# Auger neutralisation of O⁺ at Au(111): a yield that forgets the escape cone

**Attempt 1 below is wrong. Its yield $\gamma_{\rm w}$ must not be used.** The premises come first, because the wrong attempt and the mended derivation share them.

## Shared premises

Energies are measured from the vacuum level, so $E$ is the kinetic energy of an electron far outside the metal. The distance $s$ runs from the image plane to the ion, and $e>0$ is the elementary charge.

**Energy balance.** The image force on a singly charged ion at distance $z$ is $e^2/[4\pi\varepsilon_0(2z)^2]$. Integrating it from $s$ to infinity gives an energy lowering $e^2/(16\pi\varepsilon_0 s)$ for the ion. The neutral atom is taken to have no interaction energy with the metal. Neutralisation therefore releases

$$E_i'(s)=E_i-\frac{e^2}{16\pi\varepsilon_0 s},$$

where $E_i$ is the value for the free ion. Two metal electrons take part, at depths $\varepsilon_1$ and $\varepsilon_2$ below the Fermi level. One fills the ion and the other is excited to

$$E=E_i'-2\phi-\varepsilon_1-\varepsilon_2 .$$

The top of the spectrum is at $\varepsilon_1=\varepsilon_2=0$:

$$E_m=E_i'-2\phi .$$

**Where it happens.** The ion approaches at constant normal speed $v$, and the Auger rate is $A e^{-as}$. The probability that it is still an ion at $s$ is

$$n(s)=\exp\!\left[-\frac{A}{v}\int_s^\infty e^{-as'}ds'\right]=\exp\!\left[-\frac{v_c}{v}e^{-as}\right],\qquad v_c=\frac{A}{a}.$$

At $s=0$ this gives survival $e^{-v_c/v}$ for the inward leg. An outward leg from $s=0$ at the same speed has the same integral and hence the same survival factor. The neutralisation probability per unit distance is

$$p(s)=\frac{A}{v}e^{-as}\exp\!\left[-\frac{v_c}{v}e^{-as}\right].$$

Setting $d\ln p/ds=-a+(A/v)e^{-as}$ to zero gives the most probable distance, for $v<v_c$:

$$s_m=\frac1a\ln\frac{A}{av}.$$

**Internal distribution.** The matrix element and the final density of states are taken as constant, and the metal is at zero temperature. The distribution of $\varepsilon=\varepsilon_1+\varepsilon_2$ then follows the self-convolution of the surface density of states. For a flat band of width $W$, normalised to one,

$$\int_0^{\varepsilon}\frac{d\varepsilon_1}{W^2}=\frac{\varepsilon}{W^2},\qquad 0\le\varepsilon\le W .$$

The excited electron must land in an empty state, so $E\ge-\phi$. This means $\varepsilon\le D$ with $D=E_i'-\phi$. For $D\le W$ the linear branch covers the whole allowed range. Normalised to one excited electron per neutralisation, the internal distribution is

$$N_i(E)=\frac{2(E_m-E)}{D^2},\qquad -\phi\le E\le E_m .$$

**Motion inside the metal.** Excited electrons have isotropic directions, the free-electron mass, and kinetic energy $E+V_0$. Their band bottom coincides with that of the flat band, so $V_0=\phi+W$. They move without scattering.

## Numbers for the setting

The work function of Au(111) is 5.33 eV (compiled value, Patra 2017). The ion has mass 16 amu and arrives at normal incidence with 100 eV. The other parameters are assumed, and the results below belong to this model:

- free-ion neutralisation energy $E_i$: 13.6 eV
- band width $W$: 10 eV
- rate prefactor $A$: 5 × 10¹⁶ s⁻¹
- decay constant $a$: 2 Å⁻¹

These inputs give:

| Quantity | Value |
|---|---|
| speed $v$ | 3.47 × 10⁴ m/s |
| characteristic speed $v_c$ | 2.50 × 10⁶ m/s |
| survival per leg | 5.45 × 10⁻³² |
| distance $s_m$ | 2.14 Å |
| image shift at $s_m$ | 1.68 eV |
| $E_i'(s_m)$ | 11.9 eV |
| top energy $E_m$ | 1.26 eV |
| allowed range $D$ | 6.59 eV |
| barrier $V_0$ | 15.3 eV |

Until the section on distance spread, every neutralisation is placed at $s_m$.

## Attempt 1 (WRONG)

An electron with $E>0$ has enough energy to leave the metal. The attempt therefore counts every such electron as emitted:

$$\gamma_{\rm w}=\int_0^{E_m}N_i(E)\,dE=\left(\frac{E_m}{D}\right)^2\qquad\textbf{(wrong)}.$$

For the setting this gives 0.0364 electrons per neutralisation. The corresponding external spectrum is $N_i(E)$ cut off at $E=0$.

## The symptom

**At the vacuum level.** The wrong spectrum falls linearly with $E$, so it is largest at $E=0$, where it equals 0.0579 per eV. Take an electron there that moves at 45° to the surface normal. Its internal kinetic energy is $V_0$, and half of that belongs to the normal motion. The barrier demands the full $V_0$ from the normal motion. This electron is reflected, yet Attempt 1 counts it.

**In a limit.** Hold $D$ fixed and let $\phi\to0$. Then $E_m=D-\phi\to D$ and $\gamma_{\rm w}\to1$. Half of an isotropic distribution moves into the metal, and without scattering it never reaches the surface. A yield above 1/2 contradicts the premises.

## The faulty line

The faulty line is

$$\gamma_{\rm w}=\int_0^{E_m}N_i(E)\,dE .$$

It treats $E>0$ as sufficient for escape. That condition is necessary, but the direction of motion matters too. The integrand lacks the escape probability $P(E)$.

## Mended derivation

**Escape cone.** A flat surface conserves the momentum parallel to it. With the same mass on both sides, the parallel kinetic energy $(E+V_0)\sin^2\theta$ is conserved as well, where $\theta$ is the internal angle from the outward normal. Outside, this part cannot exceed the total $E$:

$$(E+V_0)\sin^2\theta\le E\quad\Longleftrightarrow\quad \cos^2\theta\ge\frac{V_0}{E+V_0}.$$

Electrons inside the cone are taken to be transmitted with probability one. The cone's share of the full sphere is

$$P(E)=\frac12\int_0^{\theta_c}\sin\theta\,d\theta=\frac12\left[1-\sqrt{\frac{V_0}{E+V_0}}\right].$$

It vanishes at $E=0$ and stays below 1/2, which removes both symptoms. At the top energy $E_m$ it is 0.0193.

**Yield.** The mended yield is

$$\gamma=\int_0^{E_m}P(E)N_i(E)\,dE=\frac{1}{D^2}\int_0^{E_m}(E_m-E)\left[1-\sqrt{\frac{V_0}{E+V_0}}\right]dE .$$

The first term in the bracket integrates to $E_m^2/2$. The square-root term needs one integration by parts:

$$\int_0^{E_m}\frac{E_m-E}{\sqrt{E+V_0}}\,dE=-2E_m\sqrt{V_0}+\frac43\left[(E_m+V_0)^{3/2}-V_0^{3/2}\right].$$

Define $q=\sqrt{1+E_m/V_0}$, so that $E_m=V_0(q^2-1)$. Collecting terms gives

$$\gamma=\frac{V_0^2}{D^2}\left[\frac{q^4}{2}-\frac{4q^3}{3}+q^2-\frac16\right]=\frac{V_0^2}{6D^2}(q-1)^3(3q+1).$$

For the setting, $\gamma$ is 2.41 × 10⁻⁴ electrons per neutralisation.

**Spectrum.** The external spectrum is $P(E)N_i(E)$. It is zero at $E=0$ and at $E=E_m$, with a maximum between them. Write $w=1+E/V_0$. Setting the derivative to zero gives

$$2w^{3/2}-w=q^2 .$$

The left side increases for $w\ge1$, so there is one solution. It places the maximum at 0.619 eV, whereas the wrong spectrum peaks at zero.

## Size of the error

In the same notation, $\gamma_{\rm w}=V_0^2(q^2-1)^2/D^2$. The ratio of the yields is

$$\frac{\gamma}{\gamma_{\rm w}}=\frac{(q-1)(3q+1)}{6(q+1)^2}.$$

The range $D$ has cancelled, so the relative error depends on $E_m/V_0$ alone.

| | Attempt 1 (wrong) | Mended |
|---|---|---|
| electrons per neutralisation | 0.0364 | 2.41 × 10⁻⁴ |
| spectral maximum | 0 eV | 0.619 eV |

**Attempt 1 overestimates the yield by a factor of 151.**

The derivative of the ratio with respect to $q$ is $4q/[3(q+1)^3]$, which is positive. The overestimate therefore grows as $E_m$ falls. Two limits frame it:

- For $E_m/V_0\to0$, the ratio tends to $E_m/(12V_0)$. One power of $E_m$ comes from the closing cone.
- For $q\to\infty$, the ratio formula tends to 1/2. The cone then fills the outward hemisphere.

The second limit shows why multiplying $\gamma_{\rm w}$ by 1/2 is no repair. That step removes the inward-moving electrons but keeps the outward-moving ones that the barrier reflects. In the setting it still leaves an overestimate by a factor of 75.4.

The full ratio bends away below the line $E_m/(12V_0)$ as $E_m/V_0$ grows, and flattens towards 1/2. Plotted is the ratio formula for $\gamma/\gamma_{\rm w}$ against $E_m/V_0$, its only parameter, together with its two limits. The setting, at $E_m/V_0=$ 0.0820, lies close to the small-$E_m$ line and far below 1/2.

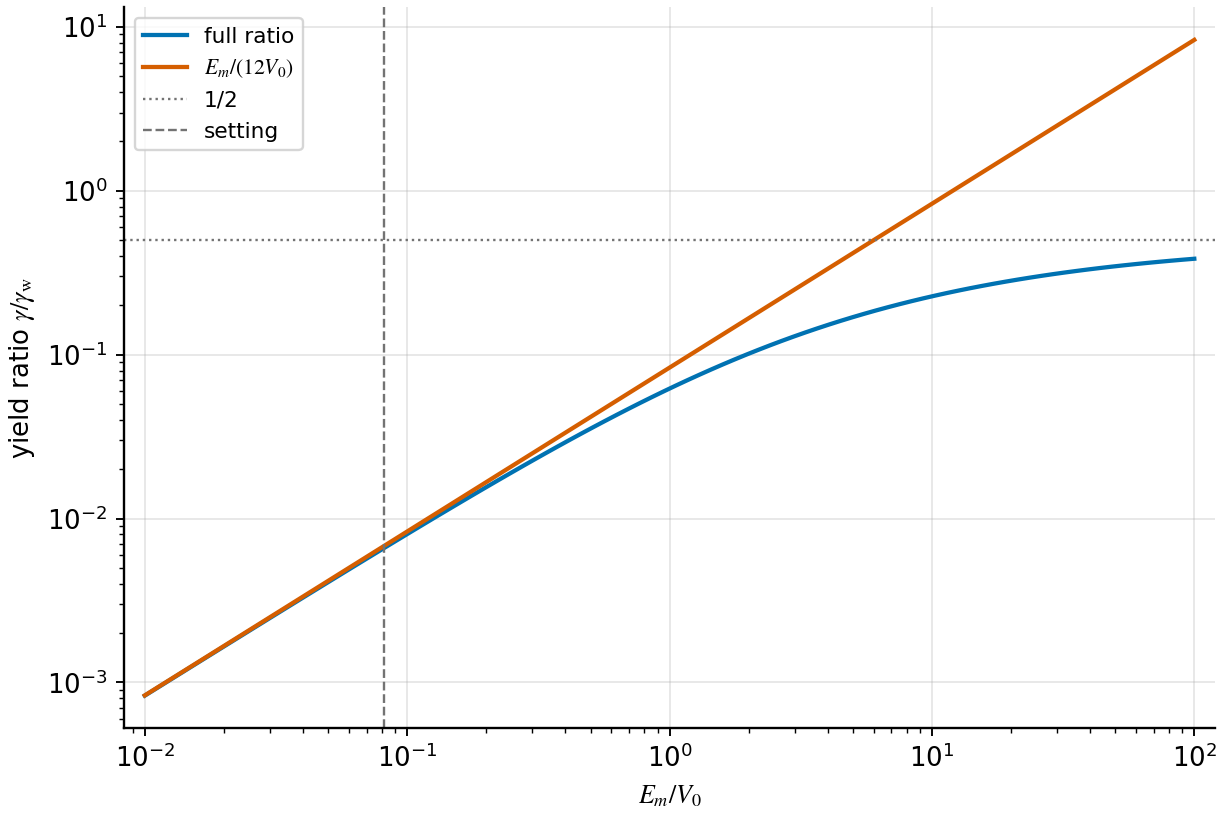

## Distance spread does not cure it

Neutralisation is spread over $p(s)$, and $E_m$ changes with $s$ through the image shift. Emission requires $E_m(s)>0$, which means

$$s>s_0=\frac{e^2}{16\pi\varepsilon_0(E_i-2\phi)} .$$

Here $s_0$ is 1.22 Å. The yield per incoming ion on the inward leg is

$$\bar\gamma=\int_{s_0}^{\infty}p(s)\,\gamma(s)\,ds,$$

with $E_m$, $D$ and $q$ evaluated at each $s$. The condition $D\le W$ holds at every distance, because $E_i-\phi$ is smaller than $W$. The average is 3.39 × 10⁻⁴ with the cone and 0.0425 without it. The overestimate is then a factor of 126.

## Check before quoting a yield

1. Does the external spectrum vanish at $E=0$? With this barrier and a finite internal distribution, it must.
2. Does the yield per neutralisation stay below 1/2? For isotropic excitation without scattering, it must.
3. Does the integrand contain both $N_i(E)$ and $P(E)$? The first counts excited electrons, and the second selects those that leave.